# Does a self-catalysed GaAs wire choose its own droplet radius?

## Question

A liquid gallium droplet sits on the tip of a GaAs wire that grows from trimethylgallium and tertiarybutylarsine. The droplet gains gallium in two ways: directly through its free surface, and by diffusion up the wire sidewalls to its rim. It loses gallium to the crystal, at a rate set by the arsenic supply.

The contact angle stays fixed, so a larger droplet means a thicker wire tip. Does the gallium balance select a particular radius? If so, is that radius reached from both thinner and thicker starting wires, and what happens when there is too little arsenic?

## Answer

Yes, provided that the rim supplies gallium and the arsenic-limited consumption exceeds the direct gallium supply. With all quantities defined below, the selected radius is

$$R_s=\frac{2q}{j_5-j_3},\qquad q>0,\quad j_5>j_3 .$$

Every positive starting radius then leads to $R_s$. If $q>0$ but $j_5\le j_3$, the droplet grows without limit. The reason is geometric: the net loss through the tip scales with its area, and the gain at the rim scales with its perimeter.

### 1. Premises and conventions

1. The wire tip is a flat disc of radius $R$. The droplet is a spherical cap whose base is this disc.
2. The contact angle $\beta$, measured through the liquid from the disc to the droplet surface, is constant, with $0<\beta<\pi$.
3. The droplet is treated as pure gallium with a constant volume $\Omega$ per atom. Its dissolved arsenic is left out of the volume.
4. $j_3$ is the number of gallium atoms that enter through the free droplet surface, per unit time and per unit **tip area** $\pi R^2$.
5. $j_5$ is the number of arsenic atoms built into the crystal under the droplet, again per unit time and tip area. Growth is limited by arsenic, so $j_5$ does not depend on the amount of gallium in the droplet.
6. $q$ is the net number of gallium atoms that reach the droplet by diffusion, per unit time and per unit length of the perimeter $2\pi R$.
7. At fixed temperature and precursor flows, $j_3$, $j_5$ and $q$ are independent of $R$ and of time. Gallium leaves the droplet by entering the crystal, and the sidewalls do not thicken.

Since $j_3$ and $j_5$ refer to the tip area and not to the curved droplet surface, it must be checked that they can be constant while $R$ changes. Let a precursor deliver $J$ atoms per unit time and unit area of the cap, uniformly. The cap belongs to a sphere of radius $\rho=R/\sin\beta$, and its area is

$$A=\int_0^\beta 2\pi\rho^2\sin u\,du=2\pi R^2\,\frac{1-\cos\beta}{\sin^2\beta}=\frac{2\pi R^2}{1+\cos\beta}.$$

The rate per tip area is therefore

$$j=\frac{JA}{\pi R^2}=\frac{2J}{1+\cos\beta}.$$

At fixed $\beta$ this does not contain $R$, so a constant $J$ gives a constant $j$.

### 2. Why the rim supply can be independent of radius

Here is a sidewall model that yields a constant $q$. Let $y\ge0$ be the distance below the droplet rim. Trimethylgallium supplies $J_s$ gallium adatoms per unit sidewall area and time. They diffuse with coefficient $D$ and desorb after a mean time $\tau_a$. On a straight cylinder with axial symmetry, the stationary adatom density $n(y)$ obeys

$$D\,\frac{d^2n}{dy^2}-\frac{n}{\tau_a}+J_s=0 .$$

The tip is taken to be at rest during diffusion. The droplet is a perfect sink, $n(0)=0$, and the sidewall is taken as infinitely long with $n$ bounded. With $\Lambda=\sqrt{D\tau_a}$ the solution is

$$n(y)=J_s\tau_a\left(1-e^{-y/\Lambda}\right).$$

The flow towards the rim, per unit perimeter length, is

$$q=D\left.\frac{dn}{dy}\right|_{y=0}=\frac{DJ_s\tau_a}{\Lambda}=J_s\Lambda .$$

The radius has dropped out. For the changing radius treated below, constant $q$ remains premise 7.

### 3. Droplet volume

Measure height $w$ from the centre of the sphere. The liquid extends from $w=\rho\cos\beta$ to $w=\rho$. This also holds for $\beta>\pi/2$, where the base lies below the centre. Hence

$$V=\int_{\rho\cos\beta}^{\rho}\pi(\rho^2-w^2)\,dw
=\frac{\pi\rho^3}{3}(1-\cos\beta)^2(2+\cos\beta).$$

Insert $\rho=R/\sin\beta$ and use $\sin^2\beta=(1-\cos\beta)(1+\cos\beta)$:

$$V=\frac{\pi R^3}{3}f(\beta),\qquad
f(\beta)=\frac{(1-\cos\beta)(2+\cos\beta)}{(1+\cos\beta)\sin\beta}.$$

For a hemisphere, $\beta=\pi/2$ gives $f=2$ and $V=2\pi R^3/3$, as required. For all allowed angles $f>0$.

### 4. Gallium balance

The droplet contains $V/\Omega$ gallium atoms. Each arsenic atom built into GaAs takes one gallium atom with it, so

$$\frac{1}{\Omega}\frac{dV}{dt}=\pi R^2j_3+2\pi Rq-\pi R^2j_5 .$$

At fixed contact angle, $dV/dt=\pi f R^2\,dR/dt$. Division by $\pi R^2$ gives

$$\boxed{\frac{dR}{dt}=\frac{\Omega}{f}\left(\frac{2q}{R}+j_3-j_5\right)}$$

The factor 2 comes from the ratio of perimeter to area, $2\pi R/(\pi R^2)=2/R$.

### 5. Stationary radius and stability

Set $dR/dt=0$ and write $\Delta=j_5-j_3$. For $\Delta\ne0$,

$$R_s=\frac{2q}{\Delta}.$$

With $q>0$, this is positive if and only if $\Delta>0$. In that case the rate equation becomes

$$\frac{dR}{dt}=\frac{\Omega\Delta}{f}\left(\frac{R_s}{R}-1\right).$$

The bracket is positive for $0<R<R_s$ and negative for $R>R_s$. A thin tip widens and a thick tip narrows, so the stationary radius attracts from both sides.

For the speed of the return, differentiate the growth rate at $R_s$:

$$\left.\frac{d}{dR}\left(\frac{dR}{dt}\right)\right|_{R_s}
=-\frac{2\Omega q}{fR_s^2}=-\frac{\Omega\Delta^2}{2qf}\equiv-\frac1\tau .$$

A small deviation decays as $e^{-t/\tau}$, with

$$\tau=\frac{2qf}{\Omega\Delta^2}=\frac{fR_s}{\Omega\Delta}.$$

The contact angle and the atomic volume affect $\tau$ at given $j_3$, $j_5$ and $q$, but they do not appear in $R_s$. They determine how much gallium must be stored or removed to change the radius.

### 6. The approach from any starting radius

Let $x=R/R_s$, $s=t/\tau$ and $x_0=R(0)/R_s$. The rate equation reduces to

$$\frac{dx}{ds}=\frac1x-1 .$$

For $x_0\ne1$, separate the variables:

$$ds=\frac{x}{1-x}\,dx=\left(-1+\frac{1}{1-x}\right)dx .$$

Integration from $x_0$ to $x$ gives

$$x-x_0+\ln\left|\frac{x-1}{x_0-1}\right|=-s .$$

The solution cannot cross the stationary value $x=1$, so $x-1$ keeps its sign and the absolute value can be dropped. Taking the exponential and rearranging gives

$$(x-1)e^{x-1}=(x_0-1)e^{x_0-1}e^{-s}.$$

The Lambert function $W$ is defined by $W(u)e^{W(u)}=u$. Since $x>0$ implies $x-1>-1$, its principal branch $W_0$ applies:

$$\boxed{R(t)=R_s\left[1+W_0\!\left((x_0-1)e^{x_0-1}e^{-t/\tau}\right)\right]}$$

This formula also covers $x_0=1$. As $t\to\infty$ its argument tends to zero, and $W_0(0)=0$. Thus $R(t)\to R_s$ for every $R(0)>0$, which proves attraction for large deviations as well as small ones.

The history is recorded in the wire shape. Let $\Omega_s$ be the crystal volume per GaAs pair. The volume added in time $dt$ is $\pi R^2dz=\Omega_sj_5\pi R^2dt$, so the tip rises at the constant speed

$$v=\frac{dz}{dt}=\Omega_sj_5 .$$

Replacing $t$ by $z/v$ in $R(t)$ gives the radius at height $z$ above the starting tip. Small deviations decay over the wire length $\ell=v\tau$.

### 7. What happens outside the stable range

**Equal direct supply and consumption, $j_5=j_3$, with $q>0$.** The balance leaves $R\,dR/dt=2\Omega q/f$, hence

$$R(t)^2=R(0)^2+\frac{4\Omega q}{f}t .$$

The radius grows without limit as the square root of time at late times.

**Too little arsenic, $j_5<j_3$, with $q>0$.** Both contributions to $dR/dt$ are positive, and

$$\frac{dR}{dt}>\frac{\Omega(j_3-j_5)}{f}>0 .$$

The radius therefore exceeds a straight line of positive slope and again grows without limit.

**No rim supply, $q=0$, with $j_5>j_3$.** The radius falls at the constant rate $\Omega\Delta/f$ and reaches zero. Rim supply is thus necessary for a stable positive radius in this model.

**Net loss at the rim, $q<0$.** A positive stationary radius then requires $j_5<j_3$. The derivative $-2\Omega q/(fR_s^2)$ is positive, so this radius repels: smaller droplets shrink and larger ones grow. This is why $q>0$ belongs to the stability condition.

### 8. How the precursor flows enter

Suppose that, at fixed temperature, the gallium supplies are proportional to the trimethylgallium flow $p_3$ and the arsenic incorporation is proportional to the tertiarybutylarsine flow $p_5$:

$$j_3=a\,p_3,\qquad q=b\,p_3,\qquad j_5=d\,p_5,$$

with positive constants $a$, $b$ and $d$. Then

$$R_s=\frac{2b}{d\,(p_5/p_3)-a},\qquad \frac{p_5}{p_3}>\frac ad .$$

The stable radius depends on the flow ratio. Raising both flows by the same factor leaves $R_s$ unchanged and shortens $\tau$ by that factor. Raising the arsenic flow alone makes the stable wire thinner.

### 9. Numerical illustration

Consider a model gallium-catalysed GaAs wire with these assumed parameters:

| Quantity | Assumed value |
|---|---:|
| Direct gallium supply $j_3$ | 8 nm⁻² s⁻¹ |
| Arsenic-limited consumption $j_5$ | 20 nm⁻² s⁻¹ |
| Rim supply $q$ | 300 nm⁻¹ s⁻¹ |
| Contact angle $\beta$ | 130° |
| Droplet volume per gallium atom $\Omega$ | 0.02 nm³ |
| Crystal volume per GaAs pair $\Omega_s$ | 0.045 nm³ |

Here $j_5>j_3$ and $q>0$, so a stable radius exists:

$$R_s=\frac{2q}{j_5-j_3}=50\ \text{nm}.$$

The shape factor is $f=8.15$, which gives a relaxation time $\tau=1697$ s. The tip rises at $v=0.900$ nm/s, so the relaxation length is $\ell=1528$ nm.

Take two wires with starting radii of 20 nm and 100 nm. The Lambert formula gives:

| Time (s) | Added length (nm) | Radius from thin start (nm) | Radius from thick start (nm) |
|---:|---:|---:|---:|
| 1800 | 1620 | 43.5 | 77.3 |
| 3600 | 3240 | 47.9 | 62.7 |
| 7200 | 6480 | 49.8 | 51.9 |

The thin wire widens and the thick wire narrows towards the same $R_s$. At the stationary radius, the rim provides a fraction $1-j_3/j_5=0.600$ of the gallium consumed by the crystal.

With the proportional flows of section 8 and an unchanged trimethylgallium flow, the stable radius disappears when the tertiarybutylarsine flow is lowered to a fraction $j_3/j_5=0.400$ of its initial value. At or below that flow, the model droplet swells without limit.

The tip radius $R$ is varied in the plot of the growth rate $dR/dt$ for three values of $j_5$, with $j_3=8$ nm⁻² s⁻¹, $q=300$ nm⁻¹ s⁻¹, $\beta=130$° and $\Omega=0.02$ nm³ held fixed. For $j_5=2.5\,j_3$ the rate passes from positive to negative at $R_s=50$ nm, so thinner tips widen and thicker ones narrow. For $j_5=j_3$ and $j_5=j_3/2$ it stays positive over the whole range, and no stationary radius appears.

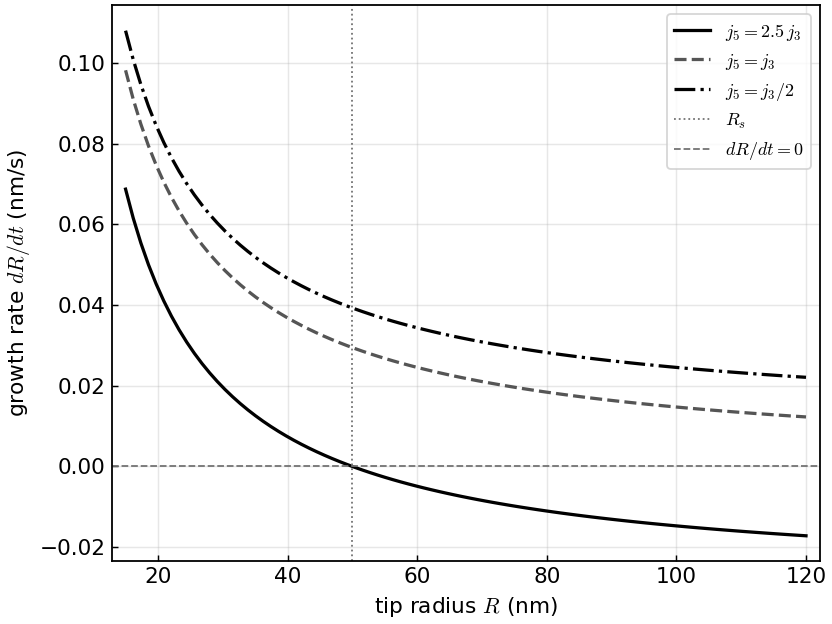

